## Scaling of Jain gaps and the activation mass near $\nu=3/2$

### System, conventions and statement

A CdTe quantum well holds electrons of areal density $N$ in a perpendicular field $B>0$. The electron charge is $-e$, the flux quantum is $\phi_0=h/e$, the magnetic length is $l=\sqrt{\hbar/(eB)}$, and the filling factor is $\nu=N\phi_0/B$. The well is modelled as a plane in which two electrons at distance $r$ repel with energy $e^2/(4\pi\epsilon r)$, where $\epsilon=\epsilon_r\epsilon_0$. The Coulomb scale is

$$E_C=\frac{e^2}{4\pi\epsilon l}.$$

For $1<\nu<2$ the model has a full lower spin branch and a partly filled upper spin branch of the lowest orbital Landau level. Spin reversal and transitions to other orbital levels are left out. The upper branch has filling $\nu_1=\nu-1$, so $\nu=3/2$ means $\nu_1=1/2$. The Jain fractions of this branch are

$$\nu_1=\frac{n}{d},\qquad d=2pn+\sigma,\qquad \sigma=\pm1,$$

with positive integers $p$ and $n$ and with $\nu_1<1$. The fractions near $\nu=3/2$ have $p=1$.

The gap $\Delta$ is the energy needed to create a widely separated quasiparticle–quasihole pair. The activation mass $m^*$ is defined by $\Delta=\hbar e|B^*|/m^*$ with $|B^*|=B/d$. The result to be derived is

$$\boxed{\;\Delta=\frac{\hbar e|B^*|}{m^*}=\frac{C}{2pn+\sigma}\,\frac{e^2}{4\pi\epsilon l},\qquad m^*=\frac{4\pi\epsilon\hbar^2}{C e^2 l}\;}$$

with a dimensionless $C$. Since $1/l\propto\sqrt B$, the mass grows as $\sqrt B$ at fixed $\epsilon$ and $C$, and the band mass does not enter.

### First derivation: flux attachment and a change of length unit

**Step 1: the energy scale.** Within one orbital level the kinetic energy is the same constant for every electron. The full lower spin branch has uniform density and has no exchange energy with electrons of opposite spin, so it also adds a constant per electron. What remains is the Coulomb repulsion projected onto the upper branch, together with a uniform neutralising background. Put $\mathbf r=l\,\mathbf x$. The lowest-level orbitals are functions of $\mathbf x$ apart from normalisation, and $1/r=1/(l|\mathbf x|)$. Hence

$$H=E_C\,\hat h ,$$

where the dimensionless operator $\hat h$ contains neither $B$, $\epsilon$ nor the band mass.

The two-body energies show this explicitly. A pair with relative angular momentum $m\hbar$ in magnitude has the radial density $r^{2m}e^{-r^2/4l^2}$ with measure $r\,dr$, so its energy is

$$V_m=E_C\,\frac{\int_0^\infty x^{2m}e^{-x^2/4}dx}{\int_0^\infty x^{2m+1}e^{-x^2/4}dx}=E_C\,\frac{\Gamma(m+\tfrac12)}{2\,m!}.$$

Every gap of $H$ at fixed $\nu_1$ in the limit of a large system is therefore $E_C$ times a number.

**Step 2: the effective field.** Attach $2p$ flux quanta to each electron of the upper branch, directed against $B$. An even number of flux quanta leaves the particles fermions. In the mean-field approximation the attached flux is spread uniformly. With $N_1=\nu_1B/\phi_0$ the composite fermions move in

$$B^*=B-2p\phi_0N_1=B\left(1-\frac{2pn}{2pn+\sigma}\right)=\frac{\sigma B}{2pn+\sigma}.$$

A Landau level in this field holds $|B^*|/\phi_0=B/(d\phi_0)$ fermions per area. The density is $N_1=nB/(d\phi_0)$, so $n$ levels are full.

**Step 3: the mass.** Assign the composite fermions a parabolic dispersion with mass $m^*$. Their levels are $\hbar e|B^*|(j+\tfrac12)/m^*$ with $j=0,1,\dots$, and lifting one fermion from $j=n-1$ to $j=n$ costs

$$\Delta=\frac{\hbar e|B^*|}{m^*}=\frac{1}{d}\,\frac{\hbar eB}{m^*}.$$

By Step 1 this energy must be a number times $E_C$. Hence $\hbar eB/m^*=C E_C$. The further premise that one mass function $m^*(B)$ serves the whole sequence makes $C$ independent of $n$ and $\sigma$. With $eB=\hbar/l^2$,

$$m^*=\frac{\hbar eB}{C E_C}=\frac{\hbar^2}{l^2}\,\frac{4\pi\epsilon l}{C e^2}=\frac{4\pi\epsilon\hbar^2}{C e^2 l}.$$

This is the stated result. The value of $C$ remains open in this route.

### Second derivation: an electron bound to its vortices

This route uses the actual field $B$ throughout. It has no mean-field flux and no parabolic dispersion. The factor $1/d$ comes from a fractional charge, and $C$ comes from an electrostatic energy.

**Step 1: the charges.** Each electron is taken to be bound to a $2p$-fold vortex of the liquid. A single vortex expels $\nu_1$ electrons, so the $2p$-fold vortex has charge $+\kappa e$ with

$$\kappa=2p\nu_1=\frac{2pn}{2pn+\sigma},\qquad 1-\kappa=\frac{\sigma}{d},\qquad 1-\frac1\kappa=-\frac{\sigma}{2pn}.$$

The bound object has charge $-e(1-\kappa)$, whose magnitude is $e/d$.

**Step 2: the phase space.** The guiding centre of a charge $q$ obeys $[X,Y]=-i\hbar/(qB)$. The electron and the vortex therefore have

$$[X_e,Y_e]=il^2,\qquad [X_v,Y_v]=-\frac{il^2}{\kappa},$$

and the coordinates of one commute with those of the other. Introduce

$$\mathbf D=\mathbf R_e-\mathbf R_v,\qquad \mathbf R_c=\frac{\mathbf R_e-\kappa\mathbf R_v}{1-\kappa}.$$

Direct substitution gives

$$[D_x,D_y]=il^2\left(1-\frac1\kappa\right)=-\frac{i\sigma l^2}{2pn},\qquad [X_c,Y_c]=\frac{il^2}{1-\kappa}=i\sigma d\,l^2,$$

and all components of $\mathbf D$ commute with those of $\mathbf R_c$. The internal energy depends on $\mathbf D$, so $\mathbf R_c$ labels degenerate states. One such state occupies the area $2\pi l^2d$. The density of electrons in the upper branch is $n/(2\pi l^2d)$. The bound objects are taken as fermions, and they fill $n$ internal levels.

The components of $\mathbf D$ form one oscillator pair with the area scale $s=l^2/(2pn)$. The internal levels are therefore states $|j\rangle$ with $D^2=s(2j+1)$.

**Step 3: the internal energy.** Projection smears the electron charge with the Fourier factor $e^{-q^2l^2/4}$. The vortex charge is assigned the same profile at all fractions. With the planar Coulomb transform $e^2/(2\epsilon q)$, the attraction is

$$\hat U=-\kappa\int\!\frac{d^2q}{(2\pi)^2}\,\frac{e^2}{2\epsilon q}\,e^{-q^2l^2/2}\,e^{i\mathbf q\cdot\mathbf D}.$$

It is rotationally invariant and hence diagonal in $j$. The oscillator average is

$$\langle j|e^{i\mathbf q\cdot\mathbf D}|j\rangle=e^{-q^2s/4}L_j(q^2s/2),$$

where $L_j$ is a Laguerre polynomial. With $Q=ql$ the levels become

$$\varepsilon_j=-\kappa E_C\int_0^\infty dQ\;e^{-Q^2/2-Q^2/(8pn)}\,L_j\!\left(\frac{Q^2}{4pn}\right).$$

Substitute $y=Q^2/(4pn)$ and define $t=2pn+\tfrac12$. The integral is then $\sqrt{pn}\int_0^\infty y^{-1/2}e^{-ty}L_j(y)\,dy$. Insert

$$L_j(y)=\sum_{k=0}^{j}\binom jk\frac{(-y)^k}{k!}$$

and use

$$\frac{\Gamma(k+\frac12)}{\sqrt\pi\,k!}=\big\langle\sin^{2k}\varphi\big\rangle,\qquad \langle f\rangle\equiv\frac2\pi\int_0^{\pi/2}f(\varphi)\,d\varphi .$$

The binomial theorem sums the series:

$$\varepsilon_j=-\kappa E_C\sqrt{\frac{\pi pn}{t}}\;\Big\langle\Big(1-\frac{\sin^2\varphi}{t}\Big)^{j}\Big\rangle .$$

Because $t>1$, the average falls as $j$ rises. The levels thus increase with $j$, and the ground state fills $j=0,\dots,n-1$.

**Step 4: the gap.** Let the excitation move one bound object from $j=n-1$ to $j=n$, with the other objects unchanged. The difference of the two levels contains the factor $\kappa=2pn/d$, so

$$\Delta=\varepsilon_n-\varepsilon_{n-1}=\frac{C_n}{d}\,E_C,\qquad C_n=\frac{2pn}{t}\sqrt{\frac{\pi pn}{t}}\;\Big\langle\sin^2\varphi\Big(1-\frac{\sin^2\varphi}{t}\Big)^{n-1}\Big\rangle .$$

The sign $\sigma$ has dropped out of $C_n$. As $n\to\infty$ at fixed $p$, $2pn/t\to1$, $\sqrt{\pi pn/t}\to\sqrt{\pi/2}$, and the power tends to $e^{-\sin^2\varphi/(2p)}$. With $\sin^2\varphi=(1-\cos2\varphi)/2$ the average becomes a combination of modified Bessel functions $I_0$ and $I_1$:

$$C_\infty=\sqrt{\frac{\pi}{8}}\;e^{-1/(4p)}\left[I_0\!\left(\frac1{4p}\right)-I_1\!\left(\frac1{4p}\right)\right].$$

For $p=1$ the coefficients are $C_1=$ 0.4484, $C_2=$ 0.4376, $C_3=$ 0.4357 and $C_\infty=$ 0.4342. The first exceeds the limit by 3.3 percent and the second by 0.79 percent. The boxed law with constant $C=C_\infty$ follows in the limit of large $n$, and these differences measure the departure of the pair model from it at small $n$.

**Step 5: the mass.** The object of charge magnitude $e/d$ in the field $B$ has the cyclotron energy $\hbar(e/d)B/m^*$ if it is described by a mass. This equals $\hbar e|B^*|/m^*$. Equating it to $C E_C/d$ cancels $d$ and gives

$$m^*=\frac{\hbar eB}{C E_C}=\frac{4\pi\epsilon\hbar^2}{C e^2l}.$$

The second route thus reaches the same scaling and supplies $C=C_\infty$ within its model.

### The sequence around $\nu=3/2$ at fixed density

When $B$ is swept at fixed $N$, the density in the upper branch changes as $N_1=N-B/\phi_0$. For $p=1$ the effective field is

$$B^*=B-2\phi_0\left(N-\frac B{\phi_0}\right)=3\,(B-B_{3/2}),\qquad B_{3/2}=\frac{2\phi_0N}{3}.$$

The factor 3 belongs in the mass analysis. If $|B-B_{3/2}|$ is inserted in place of $|B^*|$, the extracted mass is one third of $m^*$.

Take $N=$ 4 × 10¹¹ cm$^{-2}$, which gives $B_{3/2}=$ 11.0 T. The compiled static dielectric constant of CdTe at 300 K, $\epsilon_r=$ 10.2 (Rakita 2019), is used as the constant of the model. For the first route an assumed coefficient $C=$ 0.3 is inserted. The mass is then

$$\frac{m^*}{m_e}=a\sqrt{\frac{B}{1\ \mathrm T}},$$

with $a=$ 0.0701, where $m_e$ is the free-electron mass. The table lists this mass and the gaps of both routes. The second route uses its own $C_n$.

| $\nu$ | $n,\sigma$ | $B$ (T) | $B^*$ (T) | $m^*/m_e$, assumed $C$ | $\Delta$ (meV), assumed $C$ | $\Delta$ (meV), pair model |
|---|---|---|---|---|---|---|
| 4/3 | $1,+$ | 12.4 | 4.14 | 0.247 | 1.94 | 2.90 |
| 7/5 | $2,+$ | 11.8 | 2.36 | 0.241 | 1.13 | 1.66 |
| 8/5 | $3,-$ | 10.3 | −2.07 | 0.225 | 1.06 | 1.54 |
| 5/3 | $2,-$ | 9.93 | −3.31 | 0.221 | 1.73 | 2.53 |

These masses and gaps belong to the model well. With $C_\infty$ in place of the assumed coefficient, the prefactor becomes $a=$ 0.0485.

Step 3 of the first derivation gives $\Delta=\hbar e|B^*|/m^*$, which is plotted against $B$ at fixed $N=$ 4 × 10¹¹ cm$^{-2}$ and $\epsilon_r=$ 10.2, for the assumed $C=$ 0.3 and for $C_\infty$; the points are the gaps of the four tabulated fractions, and the curves between them only guide the eye. Both curves fall to zero at $\nu=3/2$, where $B^*$ vanishes. The gaps of the pair model lie close to the curve for $C_\infty$, with the largest excess at $\nu=4/3$.

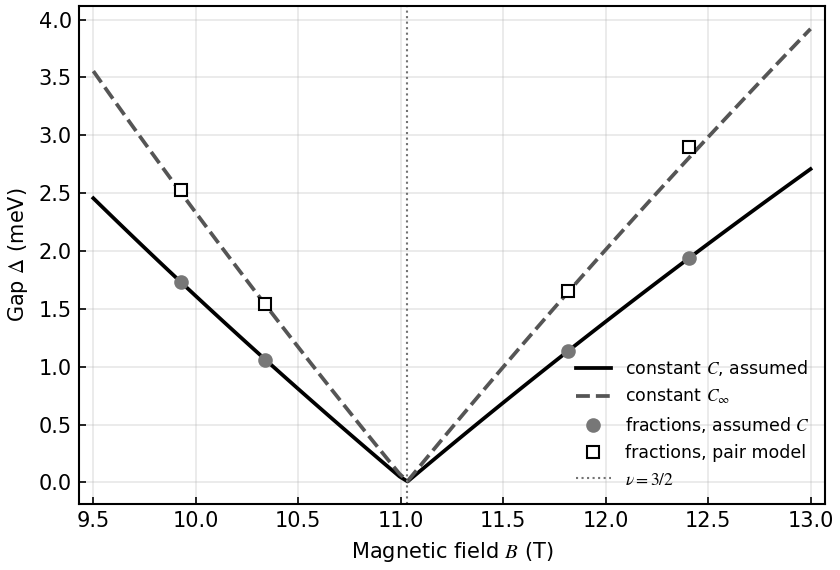

The name activation mass refers to a thermal reading. Suppose that the longitudinal resistivity follows $\rho_{xx}\propto\exp[-\Delta/(2k_BT)]$ with a temperature-independent prefactor. A plot of $\ln\rho_{xx}$ against $1/T$ then has a slope of magnitude $S=\Delta/(2k_B)$, and

$$m^*=\frac{\hbar e|B^*|}{2k_BS}.$$

For $\nu=4/3$ with the assumed $C$, the model gives $S=$ 11.2 K.

### What each route assumes

Both routes assume a planar layer, a constant $\epsilon$, an inert lower spin branch, no spin reversal and no mixing of orbital Landau levels. The last premise removes the band mass, because the kinetic energy is then a constant. Both also assume a uniform liquid without disorder.

**The first route** further assumes that

- uniformly spread attached flux gives the effective field;
- composite fermions have a parabolic dispersion, and their particle–hole excitation gives the gap;
- one coefficient $C$ holds along the sequence.

The change of length unit proves that each gap is proportional to $E_C$. It does not prove that $C$ is the same at different fractions.

**The second route** further assumes that

- each electron binds a $2p$-fold vortex that acts as a charge $+\kappa e$ with its own guiding centre;
- the bound objects are fermions, and their excitation energy is the change in one internal attraction;
- the vortex charge has the stated Gaussian profile.

The near constancy of $C_n$ for $p=1$ is a result of these premises, whereas the first route takes a constant $C$ as a premise.

Particle–hole conjugation within the upper branch separates the two routes. It maps $\nu_1$ to $1-\nu_1$ and changes the projected two-body Hamiltonian by terms that are constant at fixed particle number. The gaps at $\nu_1=1/3$ and $\nu_1=2/3$ must therefore agree at equal $B$. Both fractions have $d=3$, so the law with constant $C$ satisfies this condition. The pair model assigns them $C_1$ and $C_2$, whose ratio is 1.025, and so it breaks the symmetry at these fractions. For $p=1$ and large $n$, conjugate fractions have neighbouring values of $n$, both coefficients tend to $C_\infty$, and the symmetry of the gaps is restored.